## The Hall factor as an inverse problem

A Hall measurement in a weak magnetic field gives the electron density $n$ divided by the Hall factor $r$, and the drift mobility $\mu_d$ multiplied by it. The factor depends on how the momentum relaxation time $\tau$ varies with the electron energy $E$. We derive $r$ for a power law $\tau\propto E^s$, infer $s$, $n$ and $\mu_d$ from a set of resistance readings, and follow the errors of the readings into the results.

### The data

The sample is a model of a compensated β-Ga₂O₃ layer of thickness $d$ at $T$ = 80 K, shaped as a Hall bar. The current flows along $x$, and the magnetic field $B>0$ points along $z$, normal to the layer. With $j_y=0$, the resistivity $\rho$ and the Hall coefficient $R_H$ are defined through the electric field $\mathbf F$ by

$$F_x=\rho\,j_x,\qquad F_y=R_HB\,j_x .$$

The measured quantities are the zero-field sheet resistance $R_\square=\rho(0)/d$, the Hall resistance $R_{yx}=R_HB/d$ and the transverse magnetoresistance $\Delta=\rho(B)/\rho(0)-1$. The readings below were made for this exercise and are rounded as data are. Their errors are to be treated as independent standard errors.

| Quantity | Reading | Relative error (%) |
|---|---|---|
| Thickness $d$ | 10.0 μm | 2.0 |
| Sheet resistance $R_\square$ | 2310 Ω | 0.5 |
| Weak field $B_1$ | 0.0500 T | 1.0 |
| $R_{yx}(B_1)$ | −66.9 Ω | 0.5 |
| $\Delta(B_1)$ | 4.8 × 10⁻⁴ | 2.0 |
| Strong field $B_2$ | 6.00 T | 1.0 |
| $R_{yx}(B_2)$ | −5230 Ω | 0.5 |
| $\Delta(B_2)$ | 0.46 | 2.0 |

The problem is to find $s$, $r$, $n$ and $\mu_d$ with their errors, to decide whether the exponent is compatible with scattering by ionised impurities, and, if it is, to find the density of compensating acceptors.

### The forward model

We use four premises.

1. The carriers are electrons of charge $-e$, with $e>0$, in one isotropic parabolic band of mass $m$. Their equilibrium distribution $f_0$ is Maxwellian.
2. The layer is uniform, and its response is linear in $\mathbf F$.
3. The electrons obey the Boltzmann equation with classical orbits. Neither $n$ nor $\tau$ depends on $B$.
4. Scattering is elastic, with the relaxation time $\tau=\tau_0w^s$, where $w=E/k_BT$. The exponent is constant and satisfies $s>-5/6$.

Write the distribution as $f=f_0+f_0'\,\mathbf v\cdot\mathbf G(E)$, with $f_0'=df_0/dE$. The magnetic force does no work, so it has no effect on a function of energy alone and acts on the factor $\mathbf v$. To first order in $\mathbf F$ the stationary Boltzmann equation becomes

$$\mathbf G=e\tau\mathbf F+u\,\mathbf B\times\mathbf G,\qquad u=\frac{e\tau}{m}=\mu_0w^s ,$$

where $u$ is the mobility of electrons of energy $E$ and $\mu_0=e\tau_0/m$. Represent vectors in the plane by complex numbers, such as $F=F_x+iF_y$. The cross product with $\mathbf B$ is then a multiplication by $iB$, and the solution is $G=e\tau F/(1-iuB)$.

For the current we average over directions, which replaces $v_x^2$ and $v_y^2$ by $2E/3m$. With the density of states $D\propto E^{1/2}$ and $f_0'=-f_0/k_BT$,

$$j=\frac{e}{m}\int_0^\infty D f_0\,\frac{2w}{3}\,G\,dE .$$

The mean of $w$ over a Maxwellian is $3/2$, so the weight $Df_0\,(2w/3)$ integrates to $n$. This defines the normalised transport average

$$\langle A\rangle=\frac{1}{\Gamma(5/2)}\int_0^\infty A(w)\,w^{3/2}e^{-w}\,dw . \tag{1}$$

For a current along $x$ the ratio $F/j$ equals $\rho+iR_HB$. Hence

$$\rho+iR_HB=\frac{1}{neY},\qquad Y=\left\langle\frac{u}{1-iuB}\right\rangle . \tag{2}$$

Equation (2) gives the readings at any field in terms of three parameters, $n$, $\mu_0$ and $s$. The mass enters through $\mu_0$, so its value is not needed to determine these three.

### The weak-field limit

Define the moments $M_k=\langle u^k\rangle$. The integral in Eq. (1) is Euler's integral, and

$$M_k=\mu_0^k\,\frac{\Gamma(5/2+ks)}{\Gamma(5/2)}, \tag{3}$$

provided that $5/2+ks>0$. Premise 4 makes the first three moments finite. In the identity

$$\frac{u}{1-iuB}=u+iu^2B-\frac{u^3B^2}{1-iuB}$$

the last denominator has a modulus of at least 1. By dominated convergence, $Y=M_1+iM_2B-M_3B^2+o(B^2)$. Taking the reciprocal gives

$$\rho+iR_HB=\frac{1}{neM_1}\left[1-i\frac{M_2}{M_1}B+\left(\frac{M_3}{M_1}-\frac{M_2^2}{M_1^2}\right)B^2+o(B^2)\right]. \tag{4}$$

The constant term identifies the drift mobility, $\mu_d=M_1$, with $\rho(0)=1/ne\mu_d$. The imaginary term gives the weak-field Hall coefficient

$$R_H=-\frac{r}{ne},\qquad r=\frac{M_2}{M_1^2}=\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}.$$

Inserting Eq. (3), we obtain the **Hall factor for power-law scattering**:

$$\boxed{\,r(s)=\frac{\Gamma(5/2+2s)\,\Gamma(5/2)}{\Gamma(5/2+s)^2}\,} \tag{5}$$

The scale $\mu_0$ has cancelled. Since $r-1$ is the variance of $\tau$ divided by its squared mean, $r\ge1$, with equality for $s=0$.

The Hall mobility is $\mu_H=|R_H|/\rho(0)=M_2/M_1=r\mu_d$. The sheet resistance and the weak-field Hall resistance thus fix $n/r$ and $r\mu_d$, and any value of $s$ can be fitted to these two readings. A third is needed. The real term of order $B^2$ in Eq. (4) supplies it:

$$\Delta=\xi\,(\mu_HB)^2,\qquad \xi(s)=\frac{M_1M_3}{M_2^2}-1=\frac{\Gamma(5/2+s)\,\Gamma(5/2+3s)}{\Gamma(5/2+2s)^2}-1 . \tag{6}$$

Like $r$, the coefficient $\xi$ is a function of $s$ alone.

### Exponents of two scattering mechanisms

Elastic deformation-potential scattering by acoustic phonons in equipartition has a rate proportional to the density of states, so that $s=-1/2$.

For singly charged impurities of density $N_I$ in a medium of permittivity $\varepsilon$, we take Rutherford's cross-section for deflection through an angle $\chi$,

$$\frac{d\sigma}{d\Omega}=\left(\frac{e^2}{16\pi\varepsilon E}\right)^2\frac{1}{\sin^4(\chi/2)} .$$

The momentum-transfer cross-section $\sigma_m$ is its integral with the weight $1-\cos\chi$. This integral diverges logarithmically at small angles, and the model cuts it off at an angle $\chi_0$ that is taken to be independent of energy. Then

$$\int_{\chi_0}^{\pi}\frac{(1-\cos\chi)\,2\pi\sin\chi}{\sin^4(\chi/2)}\,d\chi=8\pi L,\qquad L=-\ln\sin^2\frac{\chi_0}{2}.$$

For independent scatterers $1/\tau=N_Iv\sigma_m$, with $v=(2E/m)^{1/2}$, and so

$$\tau=\frac{16\sqrt2\,\pi\,\varepsilon^2m^{1/2}}{N_Ie^4L}\,E^{3/2}. \tag{7}$$

A constant Coulomb logarithm $L$ therefore gives $s=3/2$, and its value drops out of $r$ and $\xi$. With $\Gamma(1/2)=\sqrt\pi$ and $\Gamma(z+1)=z\Gamma(z)$, Eqs. (5) and (6) give the following values.

| Scattering | $s$ | $r$ | $\xi$ |
|---|---|---|---|
| Acoustic phonons | $-1/2$ | $3\pi/8$ = 1.18 | $4/\pi-1$ = 0.273 |
| Constant $\tau$ | $0$ | $1$ | $0$ |
| Ionised impurities | $3/2$ | $315\pi/512$ = 1.93 | $\Gamma(4)\,\Gamma(7)/\Gamma(11/2)^2-1$ = 0.577 |

### Inverting the weak-field readings

We apply the weak-field formulas at $B_1$, and compute the error of this step below. The ratio $\theta=|R_{yx}(B_1)|/R_\square$ then equals $\mu_HB_1$, and the inversion consists of three relations:

$$\xi(s)=\frac{\Delta(B_1)}{\theta^2},\qquad n=\frac{r(s)\,B_1}{e\,d\,|R_{yx}(B_1)|},\qquad \mu_d=\frac{\theta}{r(s)\,B_1}. \tag{8}$$

The readings give $\theta$ = 0.0290, a Hall mobility of 5790 cm²/(V s), and $\xi$ = 0.572.

To count the solutions of the first relation, put $\Lambda(s)=\ln[1+\xi(s)]$. In terms of the digamma function $\psi=\Gamma'/\Gamma$,

$$\Lambda'(s)=\psi(5/2+s)+3\psi(5/2+3s)-4\psi(5/2+2s). \tag{9}$$

Insert the series $\psi(z)=-\gamma+\sum_{k\ge0}[1/(k+1)-1/(k+z)]$. The terms that do not depend on $z$ cancel, because $1+3-4=0$. Bringing the rest over a common denominator gives

$$\Lambda'(s)=\sum_{k=0}^\infty\frac{2c_k\,s}{(c_k+s)(c_k+2s)(c_k+3s)},\qquad c_k=k+\frac52 .$$

For $s>-5/6$ all the denominators are positive, so $\Lambda'$ has the sign of $s$. The function $\xi(s)$ falls to zero at $s=0$ and rises beyond it. A positive measured $\xi$ therefore has at most one solution of each sign. Solving numerically, we find both.

| Solution | $s$ | $r$ | $n$ (cm⁻³) | $\mu_d$ (cm²/(V s)) |
|---|---|---|---|---|
| Negative | −0.605 | 1.30 | 6.05 × 10¹⁴ | 4470 |
| Positive | 1.49 | 1.92 | 8.97 × 10¹⁴ | 3010 |

Both rows reproduce the three weak-field quantities through Eq. (8), yet their densities differ by a factor of 1.48. Greater precision in these quantities would not remove the ambiguity.

Solving the first relation of Eq. (8) amounts to finding where the curve $\xi(s)$ meets the measured value 0.572, as the figure shows. The curve falls to zero at $s=0$ and rises on either side, so it meets that level twice, at $s$ = −0.605 and at $s$ = 1.49. The upper curve is the Hall factor $r(s)$, whose values at these two exponents, 1.30 and 1.92, give the two different densities.

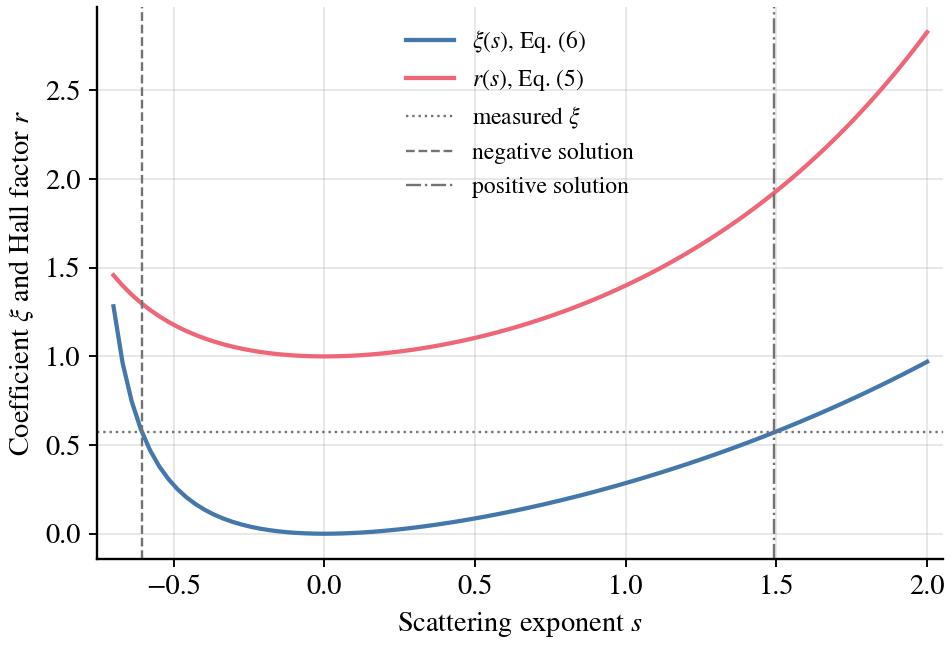

### Choosing the solution

The strong-field magnetoresistance decides between the two, by means of an upper bound that follows from Eq. (2). Put $y=u/(1-iuB)$, so that $1/y=1/u-iB$ and $\langle y\rangle=Y$. Write $y=Y(1+\eta)$, where $\langle\eta\rangle=0$. At each energy

$$\frac1Y=(1+\eta)\left(\frac1u-iB\right).$$

Multiply by $1-\eta^*$ and average. The left side is unchanged. On the right, $(1+\eta)(1-\eta^*)=1-|\eta|^2+2i\,\mathrm{Im}\,\eta$, and the mean of $\mathrm{Im}\,\eta$ vanishes. The real part of the result is

$$ne\rho(B)=\left\langle\frac1u\right\rangle-\left\langle\frac{|\eta|^2}{u}\right\rangle\le\left\langle\frac1u\right\rangle .$$

Since $ne\rho(0)=1/M_1$, Eq. (3) with $k=\pm1$ gives, for $s<5/2$ and at any field,

$$\Delta(B)\le\frac{\Gamma(5/2+s)\,\Gamma(5/2-s)}{\Gamma(5/2)^2}-1 . \tag{10}$$

The logarithmic derivative of the product in the numerator is $\psi(5/2+s)-\psi(5/2-s)$. It has the sign of $s$, because $\psi$ is increasing, so the bound grows with $|s|$. At the negative solution the bound is 0.200. Over the whole interval $-5/6<s\le0$ it stays below its value at $s=-5/6$, which is 0.419.

The reading $\Delta(B_2)$ = 0.46 exceeds this last value by 4.4 standard errors. We therefore reject the negative solution, together with the rest of that interval. The argument uses neither the weak-field expansion nor the calibration of $B_2$. At the positive solution the bound is 2.35, and the reading respects it.

The strong-field readings played no part in fixing the numerical values of the positive solution, so they can also test it. From Eq. (3), $\mu_0=\mu_d\,\Gamma(5/2)/\Gamma(5/2+s)$ = 673 cm²/(V s). Numerical integration of Eq. (2) at $B_2$ then predicts $\Delta$ = 0.462 and $R_{yx}$ = −5235 Ω. Each prediction lies within one standard error of its reading.

### How the errors carry through

We work to first order in the errors. In this subsection $\Delta$, $R_{yx}$ and $B$ refer to the weak field. The first relation of Eq. (8) gives

$$\delta\ln\xi=\delta\ln\Delta+2\,\delta\ln R_\square-2\,\delta\ln|R_{yx}| . \tag{11}$$

Neither the thickness nor the field appears, so their calibration has no effect on $s$ or $r$. From $\delta\xi=(1+\xi)\Lambda'\,\delta s$ and the logarithmic derivative of Eq. (5),

$$\delta s=K_s\,\delta\ln\xi,\qquad K_s=\frac{\xi}{(1+\xi)\,\Lambda'(s)},$$

$$\delta\ln r=K\,\delta\ln\xi,\qquad K=2\left[\psi(5/2+2s)-\psi(5/2+s)\right]K_s .$$

At the positive solution, Eq. (9) gives $\Lambda'$ = 0.430, so that $K_s$ = 0.847 and $K$ = 0.600. Adding the terms of Eq. (11) in quadrature gives a relative error of 2.4 % in $\xi$. The standard error of $s$ is then 0.021, and the relative error of $r$ is 1.5 %.

The errors of $n$ and $\mu_d$ must be traced back to the readings, because $r$ is computed from the same resistances that appear explicitly in Eq. (8). Substituting $\delta\ln r$ gives

$$\delta\ln n=K\,\delta\ln\Delta+2K\,\delta\ln R_\square-(1+2K)\,\delta\ln|R_{yx}|+\delta\ln B-\delta\ln d, \tag{12}$$

$$\delta\ln\mu_d=-K\,\delta\ln\Delta-(1+2K)\,\delta\ln R_\square+(1+2K)\,\delta\ln|R_{yx}|-\delta\ln B . \tag{13}$$

An overestimate of $|R_{yx}|$ lowers the inferred density twice: once directly, and once by lowering $\xi$ and hence $r$. The table lists the shift that results when each reading in turn is raised in magnitude by its standard error.

| Reading | Shift of $n$ (%) | Shift of $\mu_d$ (%) |
|---|---|---|
| $\Delta$ | 1.20 | −1.20 |
| $R_\square$ | 0.600 | −1.10 |
| $R_{yx}$ | −1.10 | 1.10 |
| $B$ | 1 | −1 |
| $d$ | −2 | 0 |
| Sum in quadrature | 2.83 | 2.20 |

The thickness makes the largest contribution to the error of $n$. The covariance of the two relative errors is the sum, over the five readings, of the products of the two shifts. Dividing it by the two totals gives a correlation coefficient of −0.69. The sum of Eqs. (12) and (13) shows the origin of the negative sign:

$$\delta\ln(n\mu_d)=-\delta\ln R_\square-\delta\ln d .$$

The conductivity fixes the product $n\mu_d$, so an error in the Hall factor moves the two factors in opposite directions.

There remains the systematic error of using the limit $B\to0$ at the finite field $B_1$. To find it, we insert the inferred parameters into Eq. (2), compute $\Delta/\theta^2$ at $B_1$, and compare the result with $\xi(s)$ from Eq. (6). The finite-field ratio is smaller by 0.43 %. By the same sensitivity $K_s$, the inferred exponent is too low by 0.0037. This is less than a quarter of its standard error, and we leave it uncorrected.

The outcome of the inversion is

- $s$ = 1.49 ± 0.02,
- $r$ = 1.92 ± 0.03,
- $n$ = 8.97 × 10¹⁴ cm⁻³, with a relative error of 2.8 %,
- $\mu_d$ = 3010 cm²/(V s), with a relative error of 2.2 %.

Setting $r=1$ would have given a density of 4.66 × 10¹⁴ cm⁻³, which is too low by 48 %, or more than ten standard errors.

### The density of compensating acceptors

The inferred exponent lies within one standard error of $3/2$, so the data are compatible with Eq. (7). We now adopt that mechanism and fix $r=315\pi/512$. Equation (8) then gives $n$ = 9.02 × 10¹⁴ cm⁻³ and $\mu_d$ = 3000 cm²/(V s). Averaging Eq. (7), with $\Gamma(4)/\Gamma(5/2)=8/\sqrt\pi$, we find

$$\mu_d=\frac{C}{N_I},\qquad C=\frac{128\sqrt{2\pi}\,\varepsilon^2(k_BT)^{3/2}}{e^3m^{1/2}L}. \tag{14}$$

Three further parameters are needed. For $\varepsilon/\varepsilon_0$ we take 10.2, the compiled room-temperature static dielectric constant of β-Ga₂O₃ along $a^*$ (Gopalan 2020), and the model uses it for all directions and at the temperature of the readings. We assume a mass of 0.3 free-electron masses and a Coulomb logarithm $L$ = 5. The impurity densities that follow rest on these assumptions and belong to the model. Equation (14) gives $N_I$ = 2.98 × 10¹⁶ cm⁻³.

Let all the acceptors, of density $N_A$, be singly charged, and let $N_D^+$ be the density of singly ionised donors. Neutrality requires $N_D^+=n+N_A$, while $N_I=N_D^++N_A$. Therefore

$$N_A=\frac{N_I-n}{2},\qquad \frac{N_A}{N_D^+}=\frac{1-n/N_I}{1+n/N_I}.$$

The acceptor density is 1.45 × 10¹⁶ cm⁻³, and the ratio $N_A/N_D^+$ is 0.941. In these formulas a wrong Hall factor would rescale $n$, $N_I$ and $N_A$ by one common factor. The ratio $N_A/N_D^+$ would be unaffected, because $n/N_I=1/(eR_\square dC)$ does not contain $r$.

With $s$ fixed and the temperature taken as known, Eqs. (8) and (14) give

$$\delta\ln N_I=\delta\ln R_\square-\delta\ln|R_{yx}|+\delta\ln B+2\,\delta\ln\varepsilon-\tfrac12\,\delta\ln m-\delta\ln L .$$

The three readings contribute 1.2 % in quadrature. This is the error of the combination $N_ILm^{1/2}/\varepsilon^2$, which is what the data determine: doubling the assumed $L$ would halve $N_I$ and leave all the readings unchanged.

The assumed mass also lets us compare the solution with premises 1 and 3. With the effective density of states $N_c=2(mk_BT/2\pi\hbar^2)^{3/2}$, the degeneracy parameter $n/N_c$ is 0.0016. The collision width $\hbar/\langle\tau\rangle$ is 0.19 times $k_BT$, and the cyclotron energy $\hbar eB_2/m$ is 0.34 times $k_BT$. The electron gas is thus nondegenerate, and both quantum energies lie below the thermal energy.

### Comparison with the generating values

The readings were produced from Eq. (2) with the assumed values $s$ = 1.5, $n$ = 9.0 × 10¹⁴ cm⁻³ and $\mu_d$ = 3000 cm²/(V s), and were then rounded. The inversion with $s$ left free recovers each of the three within one standard error, and it recovers their Hall factor, $315\pi/512$, within one standard error as well.